# Appendix: Inversion doubling and missing $K=0$ levels of pyramidal XY$_3$

## A.1 Result and conventions

Let XY$_3$ have three protons Y, numbered 1, 2, 3, and a nucleus X of spin zero. The molecule is in a non-degenerate, totally symmetric electronic singlet state, and every vibration except inversion is in its totally symmetric ground state. Tunnelling through the planar form splits each rotational level $(J,K)$, $K=|k|$, into a lower component $0^+$ and an upper component $0^-$. The following statements are derived twice.

1. A level labelled in $C_{3v}(M)$ for one rigid pyramid acquires a pair of labels in $D_{3h}(M)$:
$$A_1\to A_1'\oplus A_2'',\qquad A_2\to A_2'\oplus A_1'',\qquad E\to E'\oplus E''.$$
2. At $K=0$ the component $0^+$ is missing for even $J$, and $0^-$ is missing for odd $J$. At $K>0$ both components exist.
3. Electric dipole lines between $0^+$ and $0^-$ obey $\Delta K=0$ and $\Delta J=0,\pm1$. The pure inversion lines, $\Delta J=0$, have the strength
$$S=\mu^2\,\frac{K^2(2J+1)}{J(J+1)},\qquad J\ge1,$$
for each allowed nuclear spin state.

**Axes.** The molecular axis $z$ has the direction of $(\mathbf r_2-\mathbf r_1)\times(\mathbf r_3-\mathbf r_1)$. The axis $x$ points from the centre of the proton triangle to proton 1, and $y$ completes a right-handed set. The inversion coordinate $h$ is the height of X above the proton plane, measured along $z$.

**Operations.** $(23)$ exchanges protons 2 and 3, $(123)$ permutes the protons cyclically, and $E^*$ inverts all particle positions in the centre of mass. Their effects follow from the definition of the axes:

- $(123)$ leaves $z$ and $h$ unchanged and turns $x,y$ by $2\pi/3$ about $z$.
- $(23)$ reverses $z$ and keeps $x$. The displacement of X from the plane is fixed in space, so $h\to-h$.
- $E^*$ keeps $z$, which is a cross product of two reversed vectors, and reverses $x$ and $y$. The displacement of X is reversed, so $h\to-h$.

**Dipole.** The dipole is taken about the centre of mass, which also fixes it for an ion. In the retained geometries it lies along $z$ and is an odd function $\mu_z(h)$. The transition moment is $\mu=\langle 0^-|\mu_z|0^+\rangle$. The strength $S$ is the sum of squared matrix elements over the space-fixed components $A=X,Y,Z$ and over the magnetic quantum numbers $m,m'$ of both levels.

## A.2 First derivation: induced representations and characters

**Labels.** The group $D_{3h}(M)$ consists of the six proton permutations and their products with $E^*$. Its characters, with class sizes in the heading, are:

| | $E$ (1) | $(123)$ (2) | $(23)$ (3) | $E^*$ (1) | $(123)^*$ (2) | $(23)^*$ (3) |
|---|---|---|---|---|---|---|
| $A_1'$ | 1 | 1 | 1 | 1 | 1 | 1 |
| $A_2'$ | 1 | 1 | −1 | 1 | 1 | −1 |
| $E'$ | 2 | −1 | 0 | 2 | −1 | 0 |
| $A_1''$ | 1 | 1 | 1 | −1 | −1 | −1 |
| $A_2''$ | 1 | 1 | −1 | −1 | −1 | 1 |
| $E''$ | 2 | −1 | 0 | −2 | 1 | 0 |

One rigid pyramid admits the subgroup $C_{3v}(M)$ with classes $E$, $(123)$ and $(23)^*$. The operation $E^*$ commutes with every element and carries one pyramid into the other. An induced character is therefore $2\chi(g)$ for $g$ in the subgroup and zero elsewhere. In the class order of the table,
$$A_1\uparrow=(2,2,0,0,0,2),\quad A_2\uparrow=(2,2,0,0,0,-2),\quad E\uparrow=(4,-2,0,0,0,0).$$
Reduction with the character table gives statement 1.

**Order of the components.** The inversion Hamiltonian is a one-dimensional Sturm–Liouville operator, even in $h$. Its lowest eigenfunction has no node and is even; the next has one node and is odd. From the action on $h$, the even function $0^+$ has the label $A_1'$, and the odd function $0^-$ has $A_2''$.

**Rotation.** For $K=0$ the rotational function is proportional to $Y_{Jm}(\mathbf n)$, where $\mathbf n$ is the direction of $z$ in space. Reversal of $\mathbf n$ multiplies it by $(-1)^J$. Hence $(23)$ has character $(-1)^J$, while $(123)$ and $E^*$ have character 1. The rotational label is $A_1'$ for even $J$ and $A_2'$ for odd $J$. Multiplication by the inversion labels gives:

| $K=0$ | $0^+$ | $0^-$ |
|---|---|---|
| $J$ even | $A_1'$ | $A_2''$ |
| $J$ odd | $A_2'$ | $A_1''$ |

For $K>0$ the functions with $k=\pm K$ form a pair. $(123)$ has character $2\cos(2\pi K/3)$, $E^*$ has $2(-1)^K$, and $(23)$ has zero because it exchanges $k$ and $-k$. The pair is $A_1\oplus A_2$ when 3 divides $K$ and $E$ otherwise, with one prime for even $K$ and two for odd $K$. Multiplication by $A_2''$ exchanges single and double primes.

**Nuclear spin.** A permutation leaves a product spin function unchanged if the spins agree within each cycle. The eight spin functions therefore have characters 8, 2 and 4 for $E$, $(123)$ and $(23)$, and $E^*$ does not act on spin. The Pauli principle requires a total function that changes sign under $(23)$ and is unchanged by $(123)$, which means $A_2'$ or $A_2''$. The number of allowed spin states for a spatial label $\Gamma$ is
$$g_\Gamma=\tfrac16\left[8\chi_\Gamma(E)+4\chi_\Gamma(123)-12\chi_\Gamma(23)\right].$$
It gives $g=0$ for $A_1',A_1''$, $g=4$ for $A_2',A_2''$, and $g=2$ for $E',E''$. The $K=0$ table then yields the missing levels. At $K>0$ each component contains either one $A_2$ label or one $E$ label, so both components survive.

**Line strength.** Since $\mu_z$ is odd in $h$, it connects $0^+$ with $0^-$. Since the dipole lies along $z$, it conserves $k$. With rotor functions $\sqrt{(2J+1)/8\pi^2}\,D^{J*}_{mk}$, the integral over three rotation matrices gives, for the spherical component $s$,
$$|\langle J'km'|\mu_s|Jkm\rangle|^2=\mu^2(2J+1)(2J'+1)\begin{pmatrix}J&1&J'\\m&s&-m'\end{pmatrix}^2\begin{pmatrix}J&1&J'\\k&0&-k\end{pmatrix}^2 .$$
The triangle condition gives $\Delta J=0,\pm1$, with $J=0\to0$ excluded. The sum of the first squared symbol over $m,s,m'$ is 1. For $J'=J$ the second squared symbol is $k^2/[J(J+1)(2J+1)]$, which gives statement 3. For $J'=J+1$ the same formula gives
$$S_{J\to J+1}=\mu^2\,\frac{(J+1)^2-K^2}{J+1}.$$

An allowed state at $K>0$ has equal weights at $k=K$ and $k=-K$. The dipole matrix element is diagonal in $k$. The exchange $(23)$ carries $k$ into $-k$ and commutes with the dipole, and both states change sign under it. The contributions from $k=K$ and $k=-K$ are therefore equal, sign included, and $S$ holds for each allowed spin state. The sum over these states is $g_\Gamma S$, with $\Gamma$ the label of the surviving component.

## A.3 Second derivation: two wells and explicit antisymmetrisation

**Two wells.** Let $|a\rangle$ and $|b\rangle$ be orthonormal states localised at $h>0$ and $h<0$, with equal energies and tunnelling matrix element $-\Delta/2$, $\Delta>0$. The eigenstates are
$$|\sigma\rangle=\frac{|a\rangle+\sigma|b\rangle}{\sqrt2},\qquad \text{energy }-\frac{\sigma\Delta}{2},\qquad \sigma=\pm1.$$
Thus $\sigma=+1$ is the lower component. The exchange $P=(23)$ swaps the wells and multiplies $|\sigma\rangle$ by $\sigma$.

**$K=0$.** The cyclic permutation leaves $|\sigma\rangle Y_{Jm}(\mathbf n)$ unchanged. Since it is an even permutation, the spin function must be invariant under it too. With $\alpha,\beta$ for the two proton spin states, the invariant functions are spanned by
$$\alpha\alpha\alpha,\quad \alpha\alpha\beta+\alpha\beta\alpha+\beta\alpha\alpha,\quad \alpha\beta\beta+\beta\alpha\beta+\beta\beta\alpha,\quad \beta\beta\beta .$$
Each is unchanged by $P$. The total function is therefore multiplied by $\sigma(-1)^J$ under $P$, and the Pauli principle demands
$$\sigma(-1)^J=-1 .$$
Even $J$ requires $\sigma=-1$, the upper component; odd $J$ requires $\sigma=+1$, the lower one. Each surviving component has four spin states. This is statement 2 for $K=0$.

**$K>0$.** The cyclic permutation multiplies the rotor functions with $k=\pm K$ by $e^{\pm2\pi iK/3}$, up to a common choice of sense. Among the eight spin functions its eigenvalue 1 occurs four times, and each of $e^{\pm2\pi i/3}$ occurs twice. For fixed $\sigma$ and $m$, cyclic invariance leaves $4+4$ products when 3 divides $K$ and $2+2$ otherwise. $P$ maps the products with $k=K$ one-to-one onto those with $k=-K$, so half of all combinations are antisymmetric. Both values of $\sigma$ therefore occur, with four or two spin states.

**Labels.** The spatial functions alone now give statement 1. Put $P^*=PE^*$, the operation that maps each well onto itself. A one-dimensional single-well label fixes the eigenvalue $p$ of $P^*$, with $p=1$ for $A_1$ and $p=-1$ for $A_2$. The two tunnelling combinations have opposite eigenvalues $\pm1$ of the operation $E^*$ that joins the wells, and $P=P^*E^*$ has eigenvalue $\pm p$. The pairs of eigenvalues $(P,E^*)$ are $(1,1)$ and $(-1,-1)$ for $p=1$, which define $A_1'$ and $A_2''$. They are $(-1,1)$ and $(1,-1)$ for $p=-1$, which define $A_2'$ and $A_1''$. For $E$ the combinations even and odd under $E^*$ define $E'$ and $E''$. Here $E^*$ serves to name the states; the missing levels and strengths of this route do not use it.

**Line strength.** The unit vector $\mathbf n$ is a vector operator under space-fixed rotations. With $\mathbf J$ in units of $\hbar$, $\mathbf n\cdot\mathbf J=J_z$ has the value $k$. The projection theorem gives, for $J\ge1$,
$$\langle Jkm'|n_A|Jkm\rangle=\frac{k}{J(J+1)}\langle Jm'|J_A|Jm\rangle .$$
An allowed state at $K>0$ is $\Psi_\sigma=(1-P)u_\sigma/\sqrt2$, where $u_\sigma$ contains $k=K$ and a cyclically matched spin function. The dipole operator $\mu_A$ commutes with $P$, and $(1-P)^2=2(1-P)$. Therefore
$$\langle\Psi_-|\mu_A|\Psi_+\rangle=\langle u_-|\mu_A|u_+\rangle-\langle u_-|\mu_AP|u_+\rangle .$$
The last term vanishes because $P$ changes $k$ to $-k$ and $\mu_A$ conserves $k$. Summation gives
$$S=\frac{\mu^2K^2}{J^2(J+1)^2}\,\mathrm{Tr}\,\mathbf J^2=\frac{\mu^2K^2}{J^2(J+1)^2}\,(2J+1)J(J+1),$$
which is statement 3. The rules $\Delta J=0,\pm1$ and $\Delta K=0$ follow from the vector character of $\mathbf n$ and its direction along $z$.

## A.4 A hydronium-type model

Consider a model H$_3$O$^+$ ion in a hydrogen–oxygen plasma, with an assumed splitting $\Delta=$ 55 cm$^{-1}$ and assumed rotational constants $B=$ 11 cm$^{-1}$ and $C=$ 6 cm$^{-1}$, common to both components. Its term values are
$$T=BJ(J+1)+(C-B)K^2\mp\Delta/2,$$
with the upper sign for $0^+$. All pure inversion lines of this model lie at $\Delta$. Their strengths include:

| $(J,K)$ | spin states | $S/\mu^2$ |
|---|---|---|
| $(1,1)$ | 2 | 1.50 |
| $(2,1)$ | 2 | 0.833 |
| $(2,2)$ | 2 | 3.33 |
| $(3,3)$ | 4 | 5.25 |

At $K=0$ the surviving component alternates with $J$. The difference between successive surviving levels is
$$T_{J+1}-T_J=2B(J+1)-(-1)^J\Delta .$$

| $J\to J+1$ | components | $T_{J+1}-T_J$ (cm$^{-1}$) |
|---|---|---|
| $0\to1$ | $0^-\to0^+$ | −33 |
| $1\to2$ | $0^+\to0^-$ | 99 |
| $2\to3$ | $0^-\to0^+$ | 11 |
| $3\to4$ | $0^+\to0^-$ | 143 |

The negative first entry places the $J=1$ level below the $J=0$ level. Over all $K$, the lowest allowed level is the $0^+$ component of $(1,1)$. Indeed, $C<B$ makes $K=J$ lowest at each $J$, the value $BJ+CJ^2$ rises with $J$, and $B+C<\Delta$ puts $(1,1)$ below the surviving $J=0$ component.

The step from $B+C<\Delta$ to the lowest allowed level is illustrated by plotting the term values of the surviving $J=0$ component and of the $0^+$ components of $(1,0)$ and $(1,1)$ against $\Delta$, with $B=$ 11 cm$^{-1}$ and $C=$ 6 cm$^{-1}$ held fixed. The rising $J=0$ level crosses $(1,1)$ at $\Delta=B+C=$ 17 cm$^{-1}$ and $(1,0)$ at $\Delta=2B=$ 22 cm$^{-1}$. At the model splitting of 55 cm$^{-1}$ it lies above both.

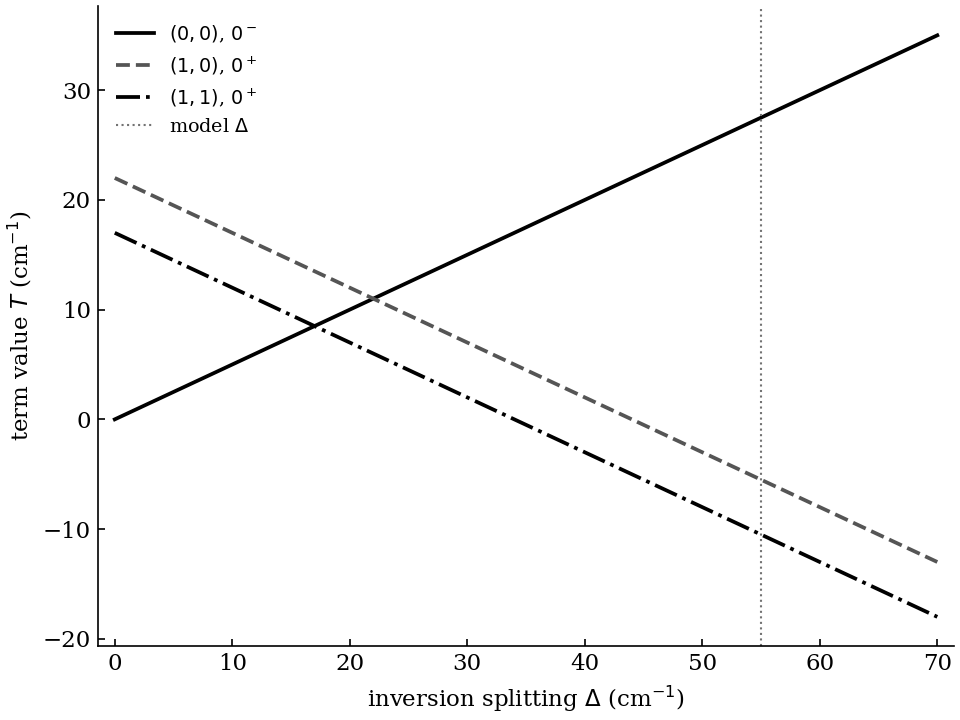

## A.5 What each route assumes

Both routes assume the electronic and vibrational state of A.1, three identical spin-$\tfrac12$ nuclei subject to the Pauli principle, separable rotation and inversion, and a dipole along $z$ that is odd in $h$. A nonzero spin $I_X$ multiplies every $g$ by $2I_X+1$ and leaves the missing levels missing.

The first route further assumes that $E^*$ is a symmetry and that the inversion Hamiltonian is an even Sturm–Liouville operator; this fixes the order of the components without localised states. It obtains the strength from integrals of rotation matrices.

The second route assumes two orthonormal localised states and a negative tunnelling matrix element; this fixes the order within a two-state space. It obtains the missing levels from permutations alone and the strength from the projection theorem.